A heavy ion can leave several keV of heat in a region of silicon a few nanometres across. The curves follow 5 keV released at a point and spreading by Fourier diffusion, with constant heat capacity and no latent heat. The diffusivity is $D=1$ nm²/ps everywhere, a rough value for disordered silicon. "Hot" means a temperature rise $u$ above the threshold $\theta=1400$ K, starting from 300 K. Panel (c) changes the energy $E$ or $D$; panel (d) replaces the point by a Gaussian source of standard deviation $s$ along each axis.

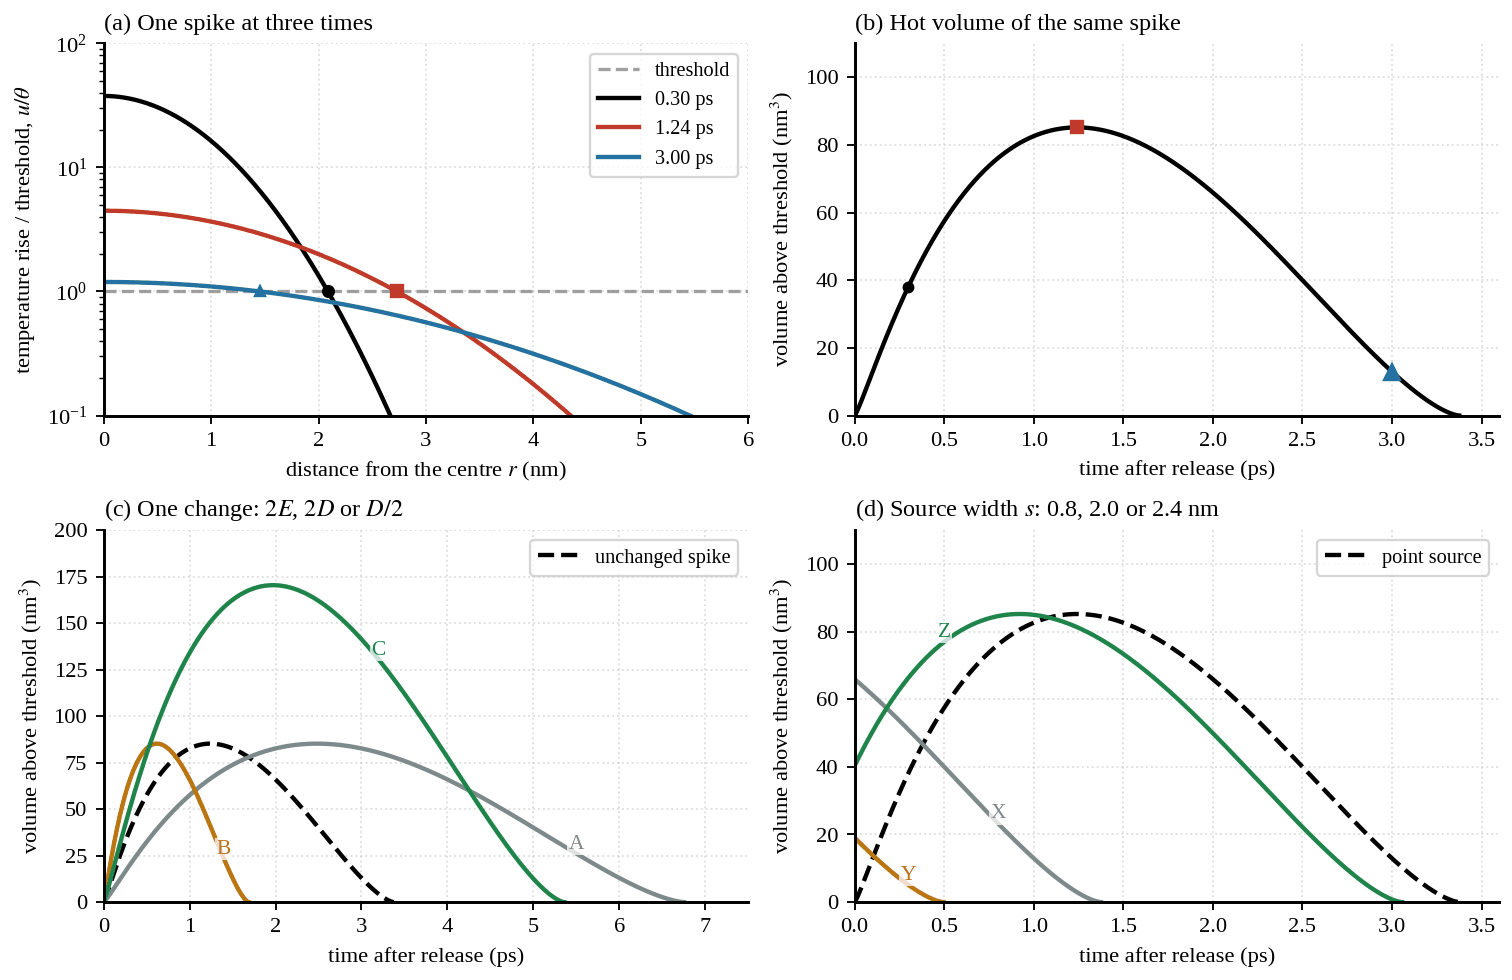

**1. In panel (a), how do the crossings between curves tell you whether the hot ball has grown or shrunk?**

Inside a crossing, the later curve is lower; outside it, the later curve is higher. Black and red cross above the dashed line. Beyond that crossing the later profile is the warmer one, so it meets the threshold farther out: the ball has grown. Red and blue cross below the line, so by the time the blue profile is the warmer one, both are already under the threshold. The ball has shrunk, although heat is still flowing outwards.

**2. Use two times from panel (b) to predict where the red curve in panel (a) starts at $r=0$.**

The heat occupies a volume that grows as $(Dt)^{3/2}$, so the central rise falls as $t^{-3/2}$. When the hot volume vanishes, near 3.4 ps, the centre is exactly at threshold. At the maximum, 1.24 ps, it must therefore have been at

$$\frac{u(0)}{\theta}\approx\left(\frac{3.4}{1.24}\right)^{3/2}\approx 4.5 .$$

Check this against the left end of the red curve. It means a central temperature of about 6600 K, where constant solid-state properties can't be trusted.

**3. Which curve in panel (c) belongs to which change, and which spike offers most to a process that needs time at temperature?**

Diffusivity enters the temperature field only through the product $Dt$. Changing it rescales the time axis and leaves the peak height alone, so B is $2D$ and A is $D/2$.

C is $2E$. Stretch every length by $2^{1/3}$ at unchanged temperatures: energy and hot volume double, while diffusion times grow by $2^{2/3}\approx1.59$. The dashed curve's end at 3.4 ps should move to 5.4 ps, as C confirms.

For time at temperature, compare areas under the curves. Relative to the unchanged spike, A has twice the area and C has $2\times1.59\approx3.2$ times. C wins, and A beats B by a factor of four despite their equal peaks.

**4. Without being told which width is which, how can you extract $s$ for curve X in panel (d)?**

A point spike is itself a Gaussian, with variance $2Dt$ per axis. A source of width $s$ is thus a point spike that has already aged by $s^2/(2D)$, and each solid curve is the dashed one shifted left by that age.

X starts at about 66 nm³. Find this height on the falling side of the dashed curve: it occurs at 2.0 ps. Hence $s=\sqrt{2\times1\times2.0}=2.0$ nm. The shift of the end point gives Y's width in the same way, and the shift of the maximum gives Z's.

The largest hot volume survives a finite width only if the initial age does not exceed 1.24 ps, which requires $s\lesssim1.6$ nm. Z meets this condition; X and Y begin past the maximum.

**5. Hold the source width at 2.0 nm. Using panel (c), find what happens to the largest hot volume if $E$ is doubled, and if $D$ is halved instead.**

Doubling $E$ leaves the initial age at 2.0 ps, but the relevant history is now C. At 2.0 ps, C is practically at its top, near 170 nm³. The largest volume rises from 66 to 170 nm³, a factor of 2.6 for twice the energy. The fixed width does not stretch with the spike: at 5 keV the source starts well past the maximum, at 10 keV almost exactly on it. Z's narrower source starts before both maxima, so its largest volume would simply double.

Halving $D$ doubles the initial age to 4.0 ps. Read A there and compare it with the starting height of X: the volume is unchanged. The age and the spike's whole history both scale as $1/D$, so the source enters at the same stage.

Independence of $D$ therefore holds at any width, but proportionality to $E$ only while the maximum is still to come. In a real cascade the width also varies with ion energy, so the factor 2.6 applies only at fixed $s$.